\section*{Absorption cross-section of a small dot with the local-field factor}

I want the absorption cross-section $\sigma$ of a semiconductor dot in a transparent solvent, written in terms of optical constants. I use SI units and the time factor $e^{-i\omega t}$. The dot is a homogeneous, non-magnetic sphere of radius $R$ and volume $V=4\pi R^3/3$. Its relative permittivity is isotropic,
\begin{equation}
\epsilon=(n+i\kappa)^2=\epsilon'+i\epsilon'',\qquad \epsilon'=n^2-\kappa^2,\qquad \epsilon''=2n\kappa ,
\label{eq:eps}
\end{equation}
with $n,\kappa>0$, so that a positive $\epsilon''$ means absorption. The solvent has a real index $n_s$ and $\epsilon_s=n_s^2$. The vacuum wavelength is $\lambda=2\pi c/\omega$.

Two premises run through these notes. First, $R$ is so small compared with the wavelength in both media that the field around the dot can be found from electrostatics at each instant. Second, the photon energy lies far above the gap, and there I give dots of every size the same bulk-like $\epsilon$.

\subsection*{Problem 1: the field inside the dot}

A uniform field of amplitude $E_0$ along $z$ is applied in the solvent. Find the ratio $f$ of the field inside the sphere to $E_0$.

\textbf{Solution.} I need a potential that obeys Laplace's equation on both sides, is finite at the centre and approaches $-E_0 r\cos\theta$ far away. I try
\begin{equation}
\Phi_{\rm in}=-fE_0\,r\cos\theta,\qquad
\Phi_{\rm out}=-E_0\,r\cos\theta+\frac{bE_0\cos\theta}{r^2}.
\end{equation}
Two conditions remain at $r=R$. Continuity of the potential and of the normal displacement gives
\begin{equation}
f=1-\frac{b}{R^3},\qquad
\epsilon f=\epsilon_s\left(1+\frac{2b}{R^3}\right).
\end{equation}
The first condition gives $b/R^3=1-f$. Inserted in the second, it yields $\epsilon f=\epsilon_s(3-2f)$, and therefore
\begin{equation}
f=\frac{3\epsilon_s}{\epsilon+2\epsilon_s}.
\label{eq:f}
\end{equation}
The inner field is uniform, and $f$ does not contain $R$. Since $\epsilon$ is complex, so is $f$: the inner field is shifted in phase against the applied one. For the absorbed power I shall need the squared modulus. With equation \eqref{eq:eps} the denominator is $(n^2-\kappa^2+2n_s^2)+2in\kappa$, so
\begin{equation}
|f|^2=\frac{9n_s^4}{(n^2-\kappa^2+2n_s^2)^2+4n^2\kappa^2}.
\label{eq:f2}
\end{equation}

\subsection*{Problem 2: the power absorbed}

Find the time-averaged power $P_{\rm abs}$ that the field delivers to the sphere.

\textbf{Solution.} I choose the origin of time so that the inner field is $F\cos\omega t$ with $F=|f|E_0$. The polarisation is the real part of $\epsilon_0(\epsilon-1)Fe^{-i\omega t}$:
\begin{equation}
P(t)=\epsilon_0F\left[(\epsilon'-1)\cos\omega t+\epsilon''\sin\omega t\right].
\end{equation}
The field does work on the polarisation current $dP/dt$. Per unit volume and time this is
\begin{equation}
F\cos\omega t\,\frac{dP}{dt}
=\omega\epsilon_0F^2\left[-(\epsilon'-1)\sin\omega t+\epsilon''\cos\omega t\right]\cos\omega t .
\end{equation}
Over one period $\sin\omega t\cos\omega t$ averages to zero and $\cos^2\omega t$ to $1/2$. The real part of the permittivity therefore drops out of the average. Since the inner field is uniform, multiplication by $V$ completes the step:
\begin{equation}
P_{\rm abs}=\frac12\,\omega\epsilon_0\epsilon''|f|^2E_0^2V .
\label{eq:pabs}
\end{equation}
The real part $\epsilon'$ still acts through $|f|^2$.

\subsection*{Problem 3: the cross-section}

The field $E_0$ belongs to a plane wave in the solvent. Find $\sigma$, defined as the absorbed power divided by the incident intensity.

\textbf{Solution.} In the solvent the magnetic amplitude is $H_0=n_sE_0/(\mu_0c)=n_s\epsilon_0cE_0$, in phase with the electric field. The averaged Poynting flux is
\begin{equation}
I_0=\frac12E_0H_0=\frac12\,n_s\epsilon_0cE_0^2 .
\end{equation}
I divide equation \eqref{eq:pabs} by this and use $\epsilon''=2n\kappa$:
\begin{equation}
\boxed{\;\sigma=\frac{\omega}{n_sc}\,|f|^2\,2n\kappa\,V\;}
\label{eq:sigma}
\end{equation}
The index in the prefactor is that of the solvent, because it comes from the incident intensity. The index $n$ of the dot comes from its loss.

As a check I remove the dielectric contrast by setting $n=n_s$ and letting $\kappa\to0$. Then $|f|^2\to1$ and $\sigma/V$ approaches $4\pi\kappa/\lambda$. This is the absorption coefficient $\alpha$ of the bulk medium, since the intensity of a wave $e^{i(n+i\kappa)\omega z/c}$ decays as $e^{-2\kappa\omega z/c}$.

\subsection*{Problem 4: what size does to the result}

Define $\mu=\sigma/V$. Compare it with $\alpha$, and find the decadic absorbance $A$ of a dispersion that holds spheres of several sizes along a path $L$.

\textbf{Solution.} From equation \eqref{eq:sigma},
\begin{equation}
\mu=\frac{4\pi n\kappa}{n_s\lambda}\,|f|^2=\frac{n}{n_s}\,|f|^2\,\alpha .
\label{eq:mu}
\end{equation}
Neither factor contains $R$. At a fixed wavelength and in a fixed solvent, $\mu$ follows from the optical constants of the two media.

Let there be $N_j$ spheres of volume $V_j$ per unit volume of dispersion. I take them to be so dilute that each one sees the plain solvent wave, and I count absorption in the dots as the one cause of loss. Then
\begin{equation}
\frac{dI}{dz}=-I\sum_jN_j\sigma_j=-I\mu\sum_jN_jV_j=-\mu\varphi I ,
\end{equation}
where $\varphi=\sum_jN_jV_j$ is the volume fraction of dot material. Integration gives $I(L)=I(0)e^{-\mu\varphi L}$, so
\begin{equation}
A=-\log_{10}\frac{I(L)}{I(0)}=\frac{\mu\varphi L}{\ln 10}.
\label{eq:A}
\end{equation}
The absorbance measures the total volume of dot material, however that volume is divided among the spheres.

\subsection*{Problem 5: CdSe dots in hexane}

Light of vacuum wavelength 350 nm passes through CdSe dots in hexane. Find $\mu$, the cross-sections of dots with radii 1.5 nm and 3 nm, and the cross-section per CdSe pair. A path of 1 cm gives an absorbance of 0.3. How much CdSe is in the beam?

\textbf{Solution.} The photon energy is 3.54 eV, more than twice the compiled bulk gap of 1.732 eV (Abedi 2022). For the optical constants at this wavelength I use a model: assumed values $n=$ 2.8 and $\kappa=$ 0.8 for the dots, and an assumed index $n_s=$ 1.4 for the solvent. The cross-sections and concentrations below are those of this model.

The small-sphere premise concerns the phase change across a radius, $2\pi R|n+i\kappa|/\lambda$. For the larger dot it is 0.157, below one fifth.

Equation \eqref{eq:f2} gives $|f|^2=$ 0.241. Equation \eqref{eq:mu} then gives

\begin{center}
$\mu=$ 0.0138 nm$^{-1}$, or 0.481 of the bulk coefficient $\alpha$.
\end{center}

Had I set $f=1$, the cross-section would have come out too large by a factor of 4.16. Multiplication by the sphere volumes gives

\begin{center}
\begin{tabular}{lll}
$R$ (nm) & $V$ (nm$^3$) & $\sigma$ (nm$^2$)\\
1.5 & 14.1 & 0.195\\
3 & 113 & 1.56
\end{tabular}
\end{center}

Twice the radius gives eight times the cross-section, as it must when $\sigma$ is proportional to $V$.

The step from $\alpha$ to $\mu$ in equation \eqref{eq:mu} is multiplication by $(n/n_s)|f|^2$, and the figure shows this factor against the solvent index, with $n=$ 2.8 and $\kappa=$ 0.8 held fixed, beside the result for $f=1$. With the local-field factor $\mu/\alpha$ rises with $n_s$, whereas with $f=1$ it falls. The two curves come together as $n_s$ approaches $n$.

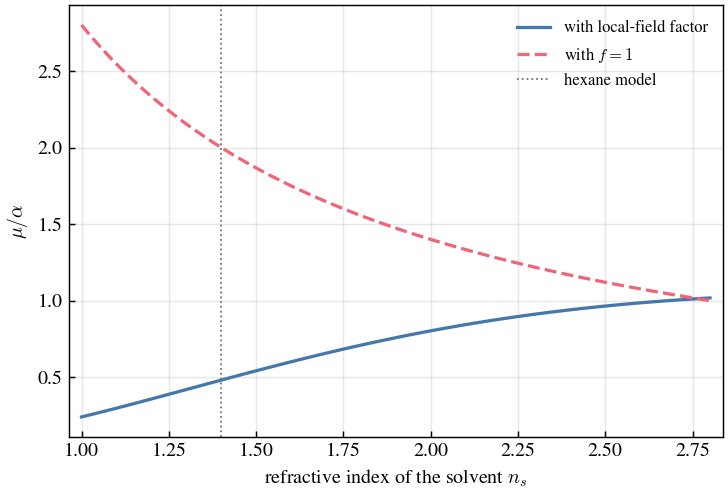

For the cross-section per pair I give the dots the bulk wurtzite lattice, with compiled constants $a=$ 4.2985 \AA{} and $c_{\rm w}=$ 7.0152 \AA{} (PVEducation). The hexagonal cell has base area $\sqrt3a^2/2$ and height $c_{\rm w}$, and it holds two CdSe pairs. One pair therefore occupies
\begin{equation}
v=\frac{\sqrt3}{4}\,a^2c_{\rm w} ,
\end{equation}
which is 56.1 \AA$^3$. Its share of the cross-section, $\mu v$, is 0.0776 \AA$^2$, the same in both dots.

Now the absorbance. Solving equation \eqref{eq:A} for the volume fraction gives
\begin{equation}
\varphi=\frac{A\ln10}{\mu L},
\end{equation}
which is 5.00 parts per million. The molar concentration of CdSe pairs is
\begin{equation}
C=\frac{\varphi}{vN_A},
\end{equation}
which is 0.148 mol\,m$^{-3}$. I did not need the radius for either number.

The number of dots does need it. If all dots have the smaller radius, their molar concentration $\varphi/(V N_A)$ is 0.587 mmol\,m$^{-3}$. If all have the larger one, it is 0.0734 mmol\,m$^{-3}$, one eighth as much. The absorbance thus fixes the amount of CdSe, and a separate value of the radius turns that amount into a number of dots.